## Question

I want the zero-point kinetic energy of a hydrogen atom in PdH, the hydride of a palladium contact layer, from the real-time path integral. When I insert $\frac m2\left(\frac{x_{k+1}-x_k}{\varepsilon}\right)^2$ between ground states, I get an imaginary part that grows as $1/\varepsilon$. What represents $p^2/2m$ on the sliced path, and what does it give for the hydrogen atom?

## Answer

Either of these insertions represents $p^2/2m$ in one dimension as $\varepsilon\to0$:

$$
F_\times=\frac m2\,\frac{x_{k+1}-x_k}{\varepsilon}\,\frac{x_k-x_{k-1}}{\varepsilon},
\qquad
F_\square=\frac m2\left(\frac{x_{k+1}-x_k}{\varepsilon}\right)^2+\frac{\hbar}{2i\varepsilon}.
$$

Your insertion lacks the last constant. The five problems below derive both forms and apply them to your atom.

**Conventions.** The Hamiltonian is $H=p^2/2m+V(x)$ with $V$ real and continuous, and $p=-i\hbar\,\partial_x$. A slice lasts $\varepsilon>0$ and carries the free kernel

$$
K(u)=\sqrt{\frac{m}{2\pi i\hbar\varepsilon}}\;e^{imu^2/2\hbar\varepsilon},\qquad u=x_{k+1}-x_k .
$$

Its square root is the principal one. Oscillating integrals are taken with $\varepsilon\to\varepsilon-i\eta$ in $K$, then $\eta\to0^+$. The point $x_k$ between two slices carries $f(x_k)=e^{-i\varepsilon V(x_k)/\hbar}$.

All earlier slices are summed into a state $\psi$, all later ones into a state $\chi$. Both are smooth, decay rapidly with all their derivatives, and stay fixed as $\varepsilon\to0$. The transition element of $F$ is

$$
A[F]=\int\!dx_{k+1}\,dx_k\,dx_{k-1}\;\chi^*(x_{k+1})\,K(x_{k+1}-x_k)\,f(x_k)\,K(x_k-x_{k-1})\,F\,\psi(x_{k-1}).
$$

### Problem 1: What does a velocity do to one slice?

Find the operator $\hat K$ whose kernel is $K$, and the operator whose kernel is $\frac{m u}{\varepsilon}K(u)$.

**Solution.** Let $\hat K$ act on the plane wave $e^{iqx/\hbar}$. The factor it acquires is $\int K(u)\,e^{-iqu/\hbar}\,du$. The Gaussian formula

$$
\int_{-\infty}^{\infty} e^{-Au^2+Bu}\,du=\sqrt{\pi/A}\;e^{(B/2)^2/A}
$$

applies with $A=-im/2\hbar\varepsilon$ and $B=-iq/\hbar$. The root cancels the prefactor of $K$, and the exponent is $-i\varepsilon q^2/2m\hbar$. Therefore

$$
\hat K=e^{-i\varepsilon p^2/2m\hbar}.
$$

Differentiating the kernel gives

$$
-i\hbar\,\frac{\partial K}{\partial x_{k+1}}=\frac{m(x_{k+1}-x_k)}{\varepsilon}\,K .
$$

So the factor $mu/\varepsilon$ turns $\hat K$ into $p\hat K$. This equals $\hat Kp$, because $\hat K$ is a function of $p$.

### Problem 2: What do two neighbouring velocities give?

Show that $A[F_\times]\to\langle\chi|p^2/2m|\psi\rangle$ as $\varepsilon\to0$.

**Solution.** Each velocity sits on its own slice, so Problem 1 applies to each separately. Write the later slice as $\hat Kp$ and the earlier one as $p\hat K$:

$$
A[F_\times]=\frac1{2m}\langle\chi|\hat K\,p\,f\,p\,\hat K|\psi\rangle
=\frac1{2m}\langle \hat K^\dagger p\chi|\,f\,|\hat K p\psi\rangle .
$$

In momentum space $\hat K$ is a phase that tends to 1 at each $q$. By dominated convergence $\hat Kp\psi\to p\psi$ and $\hat K^\dagger p\chi\to p\chi$ in norm. The phase $f$ tends to 1 at each $x$, so the same theorem gives

$$
A[F_\times]\to\frac{1}{2m}\langle p\chi|p\psi\rangle=\langle\chi|\tfrac{p^2}{2m}|\psi\rangle .
$$

### Problem 3: Where does the constant come from?

Both velocities now sit on the same slice. Use the mass dependence of $K$ to find the insertion that represents $p^2/2m$.

**Solution.** Differentiate the slice with respect to $m$ in two ways. The operator form gives

$$
\frac{\partial\hat K}{\partial m}=\frac{i\varepsilon}{\hbar m}\,\frac{p^2}{2m}\,\hat K .
$$

The kernel form gives

$$
\frac{\partial K}{\partial m}=\left[\frac1{2m}+\frac{iu^2}{2\hbar\varepsilon}\right]K ,
$$

where $1/2m$ comes from the factor $\sqrt m$ in the measure and $u^2$ from the action. Multiply both by $\hbar m/i\varepsilon$ and equate them:

$$
\frac{p^2}{2m}\hat K\quad\longleftrightarrow\quad\left[\frac m2\left(\frac u\varepsilon\right)^2+\frac{\hbar}{2i\varepsilon}\right]K(u).
$$

This holds for the free slice at any $\varepsilon>0$. The bracket is $F_\square$, so

$$
A[F_\square]=\langle\chi|\hat K\,\tfrac{p^2}{2m}\,f\,\hat K|\psi\rangle\to\langle\tfrac{p^2}{2m}\chi|\psi\rangle=\langle\chi|\tfrac{p^2}{2m}|\psi\rangle ,
$$

by the convergence argument of Problem 2. The two insertions have the same limit.

The sign can be checked on a particle with $q=0$. The second moment of the slice is $\int u^2K\,du=i\hbar\varepsilon/m$, so the bare square contributes $i\hbar/2\varepsilon$. The constant $\hbar/2i\varepsilon=-i\hbar/2\varepsilon$ cancels it and leaves the kinetic energy zero.

### Problem 4: What do the insertions give in a harmonic ground state?

Take $V=\frac12m\omega^2x^2$ and let $\psi=\chi$ be the ground state. Evaluate $A[F]/A[1]$ for both insertions at finite $\varepsilon$.

**Solution.** Measure length in $\sqrt{\hbar/m\omega}$ and energy in $\hbar\omega$, and set $\theta=\omega\varepsilon$. The ground state is proportional to $e^{-x^2/2}$. In momentum space $\hat K$ multiplies $e^{-q^2/2}$ by $e^{-i\theta q^2/2}$, so one slice turns the ground state into a multiple of

$$
g(x)=e^{-ax^2/2},\qquad a=\frac1{1+i\theta}.
$$

Since $K$ is symmetric and the ground state is real, the later slice gives the same $g$ from the other side. The weight left at $x_k$ is $g^2f=e^{-(a+i\theta/2)x^2}$, which converges because $\operatorname{Re}a>0$. Its second moment is

$$
\langle x^2\rangle=\frac1{2a+i\theta}.
$$

For $F_\times$, the two momenta give $ig'$ from the left and $-ig'$ from the right, with product $g'^2=a^2x^2g^2$. For $F_\square$, the kinetic operator gives $-\frac12g''=\frac12(a-a^2x^2)g$. Hence

$$
t_\times=\frac{a^2}{2(2a+i\theta)},\qquad
t_\square=\frac a2-\frac{a^2}{2(2a+i\theta)}=\frac{a(a+i\theta)}{2(2a+i\theta)} .
$$

To first order in $\theta$,

$$
t_\times=\frac14-\frac{3i\theta}8+\dots,\qquad t_\square=\frac14-\frac{i\theta}8+\dots
$$

Both tend to $\frac14$, which is the kinetic energy per dimension in units of $\hbar\omega$. The bare square gives $t_\square+i/2\theta$, which diverges. That is the imaginary part in your question.

### Problem 5: What is the zero-point kinetic energy of H in PdH?

Model the hydrogen atom as a particle of mass 1.008 amu in a rigid, isotropic harmonic cage with an assumed force constant $\kappa=$ 14 N/m. Find its zero-point kinetic energy and compare the insertions at finite $\varepsilon$.

**Solution.** The frequency is $\omega=\sqrt{\kappa/m}$, which gives $\hbar\omega=$ 60.2 meV. The potential is a sum over the three axes, so the amplitude factorises. In the quotient $A[F]/A[1]$ the factors of the two idle axes cancel, and each axis contributes the one-dimensional result. The constant in the square form becomes $3\hbar/2i\varepsilon$, and the limit is

$$
\langle T\rangle=\frac34\hbar\sqrt{\frac{\kappa}{m}} .
$$

For the model this is **45.1 meV**, or 15.0 meV per axis.

At finite $\varepsilon$ the sums over three axes are, in meV:

| $\varepsilon$ (fs) | Im, bare square | Re, $F_\square$ | Im, $F_\square$ | Re, $F_\times$ | Im, $F_\times$ |
|---|---|---|---|---|---|
| 1 | 985 | 44.9 | −2.03 | 44.7 | −6.16 |
| 0.1 | 9870 | 45.1 | −0.206 | 45.1 | −0.619 |
| 0.01 | 9.87 × 10⁴ | 45.1 | −0.0206 | 45.1 | −0.0619 |

The constant is imaginary, so the bare square has the same real part as $F_\square$. In each row the magnitude of the constant, $3\hbar/2\varepsilon$, exceeds the zero-point kinetic energy itself. It contains neither $m$ nor $\kappa$, so it carries no information about the atom or its cage. With the constant included, or with the velocities on neighbouring slices, the imaginary part vanishes as $\varepsilon\to0$ and $\frac34\hbar\omega$ remains.

How does the imaginary part of each insertion change as the slices get shorter? The plot shows its magnitude, summed over the three axes, for a mass of 1.008 amu and $\kappa=$ 14 N/m, with the zero-point kinetic energy $\langle T\rangle$ as a horizontal line for scale. Towards small $\varepsilon$ the bare square climbs ever further above this line, while neighbouring velocities ($F_\times$) and the square with its constant ($F_\square$) both fall towards zero.

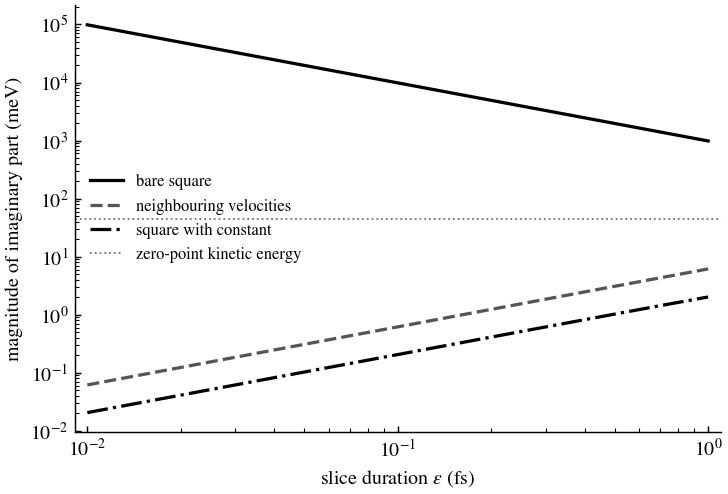

